Dear colleague,

You drive a nitrogen-vacancy (NV) centre so hard that a pulse lasts for a few carrier periods or less, and you need to know what the rotating-wave approximation can cost. For a resonant square pulse of Rabi frequency $\Omega$, carrier frequency $\omega$ and duration $t$, the answer is

$$\|U-U_{\rm RWA}\|\le\frac{\Omega}{2\omega}\left(1+\frac{3\Omega t}{2}\right).$$

I derive this bound first, then the leading error itself, which shows how the carrier phase enters your populations.

## 1. Premises and conventions

Two spin levels, $|e\rangle$ (upper) and $|g\rangle$ (lower), form the whole system. Any third level, relaxation and any drive component along the quantisation axis are left out. The drive is linear, resonant and of constant amplitude from time $0$ to $t$:

$$H_{\rm lab}(s)=\frac{\hbar\omega}{2}\sigma_z+\hbar\Omega\cos(\omega s+\varphi)\,\sigma_x ,\qquad \Omega,\omega>0 .$$

Both $\omega$ and $\Omega$ are angular frequencies, and $\varphi$ is the carrier phase at the start of the pulse. The Pauli matrices have $\sigma_z|e\rangle=|e\rangle$ and $\sigma_z|g\rangle=-|g\rangle$. The pulse area is $\theta=\Omega t$.

The norm $\|A\|$ is the operator norm, the largest length of $A\psi$ over unit vectors $\psi$. I use four of its properties:

- $\|A+B\|\le\|A\|+\|B\|$.
- $\|AB\|\le\|A\|\,\|B\|$.
- Multiplication by a unitary, from either side, leaves the norm unchanged.
- For a real vector $\mathbf a$, $(\mathbf a\cdot\boldsymbol\sigma)^2=|\mathbf a|^2$, so $\|\mathbf a\cdot\boldsymbol\sigma\|=|\mathbf a|$.

## 2. The rotating frame

Write $\psi_{\rm lab}(s)=D(s)\psi(s)$ with $D(s)=e^{-i(\omega s+\varphi)\sigma_z/2}$. The Schrödinger equation becomes $i\dot\psi=h\psi$ with

$$h=\frac{1}{\hbar}D^\dagger H_{\rm lab}D-iD^\dagger\dot D .$$

The last term equals $-\omega\sigma_z/2$ and cancels the level splitting, because the drive is resonant. For the rest, set $a=\omega s+\varphi$. Conjugation gives $D^\dagger\sigma_xD=\cos a\,\sigma_x-\sin a\,\sigma_y$. Multiplying by $\cos a$ and using $2\cos^2a=1+\cos2a$ and $2\sin a\cos a=\sin2a$, we find

$$h(s)=h_0+V(s),\qquad h_0=\frac{\Omega}{2}\sigma_x,$$

$$V(s)=\frac{\Omega}{2}\left(\cos\beta_s\,\sigma_x-\sin\beta_s\,\sigma_y\right),\qquad \beta_s=2\omega s+2\varphi .$$

$V$ is the counter-rotating term, and the rotating-wave approximation drops it. Let $U$ be the propagator of $h_0+V$, and let $U_0=e^{-i\Omega s\sigma_x/2}$ be that of $h_0$. Both start at the identity.

Back in the laboratory frame, each propagator is multiplied by the same unitaries, $D(t)$ on the left and $D^\dagger(0)$ on the right. The norm of the difference is therefore the same in both frames, and $\|U-U_0\|$ is the quantity we want.

The norms of the generators are

$$\|h_0\|=\frac{\Omega}{2},\qquad \|V(s)\|=\frac{\Omega}{2}.$$

The dropped term is as large as the term that is kept. Its smallness must come from its oscillation, and integration by parts extracts it.

## 3. The integrated counter-rotating term

Define $S(s)=\int_0^sV(s')\,ds'$. Integrating the cosine and the sine gives

$$S(s)=\frac{\Omega}{4\omega}\left[(\sin\beta_s-\sin2\varphi)\,\sigma_x+(\cos\beta_s-\cos2\varphi)\,\sigma_y\right].$$

The squares of the two brackets add up to $2-2\cos(2\omega s)=4\sin^2\omega s$. Hence

$$\|S(s)\|=\frac{\Omega}{2\omega}|\sin\omega s|\le\frac{\Omega}{2\omega}.$$

## 4. Comparing the two propagators

Let $W=U_0^\dagger U$. From $\dot U=-i(h_0+V)U$ and $\dot U_0^\dagger=iU_0^\dagger h_0$, the $h_0$ terms cancel and

$$\dot W=-i\,U_0^\dagger VU .$$

Integrate from $0$ to $t$ and use $V=\dot S$. Integration by parts gives

$$W(t)-1=-i\left[U_0^\dagger SU\right]_0^t+i\int_0^t\left(\dot U_0^\dagger SU+U_0^\dagger S\dot U\right)ds .$$

Inserting the two derivatives turns this into

$$W(t)-1=-i\left[U_0^\dagger SU\right]_0^t-\int_0^tU_0^\dagger\left([h_0,S]-SV\right)U\,ds. \qquad (1)$$

This step used nothing about $S$ except $\dot S=V$, so (1) also holds for any other antiderivative of $V$. I use that freedom in Section 6.

## 5. The bound

Since $U-U_0=U_0(W-1)$, we have $\|U-U_0\|=\|W-1\|$. Now bound the pieces of (1):

- **Boundary term.** $S(0)=0$, so it contributes at most $\|S(t)\|\le\Omega/(2\omega)$.
- **Commutator.** $\|[h_0,S]\|\le2\|h_0\|\,\|S\|\le\Omega\cdot\Omega/(2\omega)$.
- **Product.** $\|SV\|\le\|S\|\,\|V\|\le(\Omega/2)\cdot\Omega/(2\omega)$.

The last two act for a time $t$. Adding the three contributions,

$$\boxed{\;\|U-U_0\|\le\frac{\Omega}{2\omega}\left(1+\frac{3\Omega t}{2}\right)\;} \qquad (2)$$

No expansion in $\Omega/\omega$ was made, so (2) holds for every positive $\Omega$, $\omega$ and $t$ under the premises of Section 1, and for every carrier phase.

**Fixed area.** Put $\Omega t=\theta$. The bound becomes $(\Omega/2\omega)(1+3\theta/2)$. At fixed $\theta$ the error is therefore $O(\Omega/\omega)$: if you double the Rabi frequency and halve the duration, the bound doubles.

**Populations.** Let $\psi=U\chi$ and $\psi_0=U_0\chi$ for a common initial state $\chi$, and let $c=\langle\psi_0|\psi\rangle$. The difference of the two projectors onto $\psi$ and $\psi_0$ has eigenvalues $\pm\sqrt{1-|c|^2}$, so no level population differs by more than $\sqrt{1-|c|^2}$. Furthermore,

$$1-|c|^2=(1-|c|)(1+|c|)\le2(1-|c|)\le2-2\,{\rm Re}\,c=\|\psi-\psi_0\|^2 .$$

Every population error is thus at most $\|U-U_0\|$, and (2) bounds it too.

## 6. A smaller constant from a centred antiderivative

Equation (1) also holds with

$$S_c(s)=\frac{\Omega}{4\omega}\left(\sin\beta_s\,\sigma_x+\cos\beta_s\,\sigma_y\right),\qquad \|S_c\|=\frac{\Omega}{4\omega}.$$

Now both ends of the boundary term contribute, and together they give at most $\Omega/(2\omega)$. The integrand, however, is bounded by $(3\Omega/2)\,\Omega/(4\omega)$, half its former value. The result is

$$\|U-U_0\|\le\frac{\Omega}{2\omega}\left(1+\frac{3\Omega t}{4}\right). \qquad (3)$$

This implies (2), and it is the better one to use for a numerical guarantee.

## 7. The leading error

A bound does not tell you what the error looks like. For that, keep $\theta$ fixed, let $\Omega/\omega$ become small, and collect the first-order terms of (1) with $S=S_c$. Multiplying the Pauli matrices gives

$$[h_0,S_c]=\frac{i\Omega^2}{4\omega}\cos\beta_s\,\sigma_z,\qquad S_cV=-\frac{i\Omega^2}{8\omega}\sigma_z .$$

The first expression oscillates and the second is constant. The three pieces behave as follows.

**Commutator.** Integrate by parts once more, with $\sin\beta_s/(2\omega)$ as the antiderivative of $\cos\beta_s$. The derivative of $U_0^\dagger\sigma_zU$ has norm at most $\Omega/2+\Omega=3\Omega/2$. The whole term is therefore at most

$$\frac{\Omega^2}{4\omega}\cdot\frac{1}{2\omega}\left(2+\frac{3\theta}{2}\right),$$

which is of second order in $\Omega/\omega$.

**Product.** By (2), replacing $U$ with $U_0$ costs a second-order error. With $U_0^\dagger\sigma_zU_0=\cos\Omega s\,\sigma_z+\sin\Omega s\,\sigma_y$, the integral over $s$ gives

$$\int_0^tU_0^\dagger S_cVU_0\,ds=-\frac{i\Omega}{8\omega}\left[\sin\theta\,\sigma_z+(1-\cos\theta)\,\sigma_y\right].$$

**Boundary.** The same replacement leaves $-i[U_0^\dagger(t)S_c(t)U_0(t)-S_c(0)]$. Here $\sigma_x$ commutes with $U_0$, and $U_0^\dagger\sigma_yU_0=\cos\theta\,\sigma_y-\sin\theta\,\sigma_z$ at time $t$.

Adding up, with $\beta=2\omega t+2\varphi$,

$$U=U_0\left(1-iK\right)+O(\Omega^2/\omega^2),\qquad K=K_x\sigma_x+K_y\sigma_y+K_z\sigma_z, \qquad (4)$$

$$K_x=\frac{\Omega}{4\omega}\left(\sin\beta-\sin2\varphi\right),$$

$$K_y=\frac{\Omega}{4\omega}\left(\cos\beta\cos\theta-\cos2\varphi+\frac{1-\cos\theta}{2}\right),$$

$$K_z=\frac{\Omega}{4\omega}\sin\theta\left(\frac12-\cos\beta\right).$$

**The order cannot be improved.** Since $\sin\beta-\sin2\varphi=2\sin\omega t\cos(\omega t+2\varphi)$, a suitable carrier phase gives $|K_x|=(\Omega/2\omega)|\sin\omega t|$. Along a sequence of pulses with fixed $\theta$ and $|\sin\omega t|=1$, the error then falls no faster than $\Omega/\omega$.

**Nor can the prefactor.** Take $\omega t=\pi/2$ and $\varphi=-\pi/4$. Then $K_x=\Omega/(2\omega)$, while $\theta=\pi\Omega/(2\omega)$ tends to zero with $\Omega/\omega$. The remainder in (4) is uniform for bounded $\theta$, so the ratio of the error to the bound (2) tends to one.

## 8. What you see in the population

Start in $|g\rangle$ and let $P$ be the population of $|e\rangle$ after the pulse. The frame change multiplies $|e\rangle$ and $|g\rangle$ by phases, so it does not alter $P$. Set $A=U_0^\dagger\sigma_zU_0=\cos\theta\,\sigma_z+\sin\theta\,\sigma_y$. From (4), to first order,

$$\langle\sigma_z\rangle=\langle g|A|g\rangle+i\langle g|[K,A]|g\rangle .$$

The first term is $-\cos\theta$. For the second, $i[K,A]=-2(\mathbf K\times\mathbf A)\cdot\boldsymbol\sigma$, whose $\sigma_z$ coefficient is $-2K_x\sin\theta$. Its expectation value in $|g\rangle$ is $+2K_x\sin\theta$. With $P=(1+\langle\sigma_z\rangle)/2$,

$$P=\sin^2\frac{\Omega t}{2}+\frac{\Omega}{4\omega}\sin(\Omega t)\left[\sin(2\omega t+2\varphi)-\sin2\varphi\right]+O(\Omega^2/\omega^2). \qquad (5)$$

Four consequences follow for your data:

- **Ripple.** As $t$ is scanned at fixed $\varphi$, the Rabi curve carries a ripple at $2\omega$ with envelope $(\Omega/4\omega)|\sin\Omega t|$. The envelope splits it into two spectral lines at $2\omega\pm\Omega$.
- **Carrier phase.** The phase enters as $2\varphi$. Reversing the sign of the drive, $\varphi\to\varphi+\pi$, leaves $P$ unchanged to this order.
- **Averaging.** If $\varphi$ is uniformly random from shot to shot, the first-order term averages to zero. 
- **Choice of area.** The first-order population error vanishes for $\theta=\pi$ and has its largest envelope at $\theta=\pi/2$. 

## 9. Illustration: a $\pi/2$ pulse on a model NV centre

Take a Rabi frequency $\Omega/2\pi$ of 400 MHz and an assumed transition frequency $\omega/2\pi$ of 3 GHz. The numbers below belong to this two-level model. The ratio $\Omega/\omega$ is 0.133, and a $\pi/2$ pulse lasts 0.625 ns, or 1.88 carrier periods.

The bound (2) gives $\|U-U_0\|\le$ 0.224, and the sharper bound (3) gives 0.145.

To compare with the model without the rotating-wave approximation, expand the two amplitudes as $\psi_e=\sum_ne_n(s)e^{in\beta_s}$ and $\psi_g=\sum_ng_n(s)e^{in\beta_s}$. The Schrödinger equation is satisfied if

$$i\dot e_n=2\omega n\,e_n+\frac{\Omega}{2}(g_n+g_{n-1}),\qquad i\dot g_n=2\omega n\,g_n+\frac{\Omega}{2}(e_n+e_{n+1}).$$

These are linear equations with constant coefficients, solved by a matrix exponential. I keep $-4\le n\le4$ and start with $g_0=1$ or $e_0=1$, all other coefficients being zero, which yields the two columns of $U$.

Both generators are traceless, so $W$ has determinant one and $W+W^\dagger$ is a multiple of the identity. So is $(U-U_0)^\dagger(U-U_0)=2-W-W^\dagger$, and the error norm is the square root of half its trace.

For this pulse, $\cos(\omega t+2\varphi)=\pm1$ at $\varphi=\pi/8$ and $5\pi/8$, two phases at which the first-order shift in (5) is extreme:

| Carrier phase $\varphi$ | $P$ from (5), first order | $P$ from the matrix exponential | $\lVert U-U_0\rVert$ from the matrix exponential |
|---|---|---|---|
| $\pi/8$ | 0.453 | 0.452 | 0.0490 |
| $5\pi/8$ | 0.547 | 0.543 | 0.0750 |

The rotating-wave approximation predicts $P=1/2$ for both phases. In the model, changing the carrier phase alone moves the population by 0.0907, and both propagator errors lie below the bounds (2) and (3).

How does the population vary with the carrier phase between and beyond these two values? The plot shows $P$ against $\varphi$ for the same $\pi/2$ pulse, with $\Omega/2\pi$ fixed at 400 MHz and $\omega/2\pi$ at 3 GHz. The population swings once below and once above the rotating-wave value as $\varphi$ advances by $\pi$, and the first-order result (5) follows the matrix exponential with only small deviations.

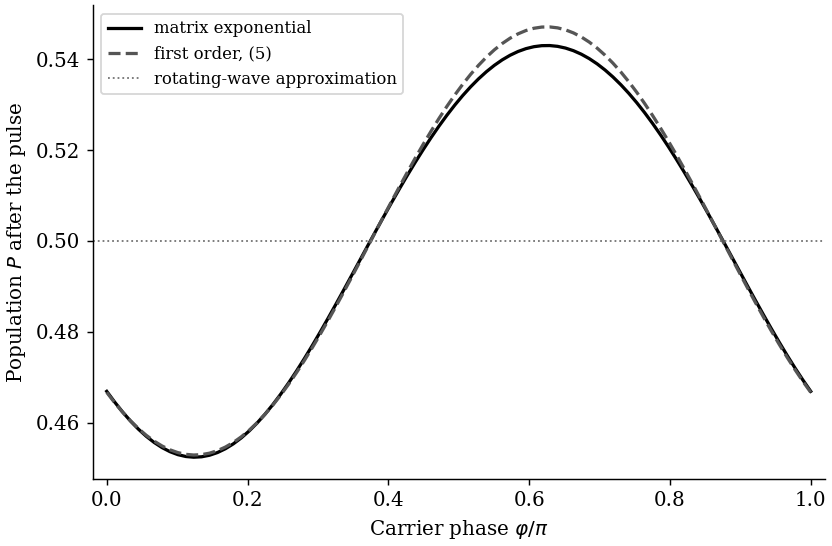

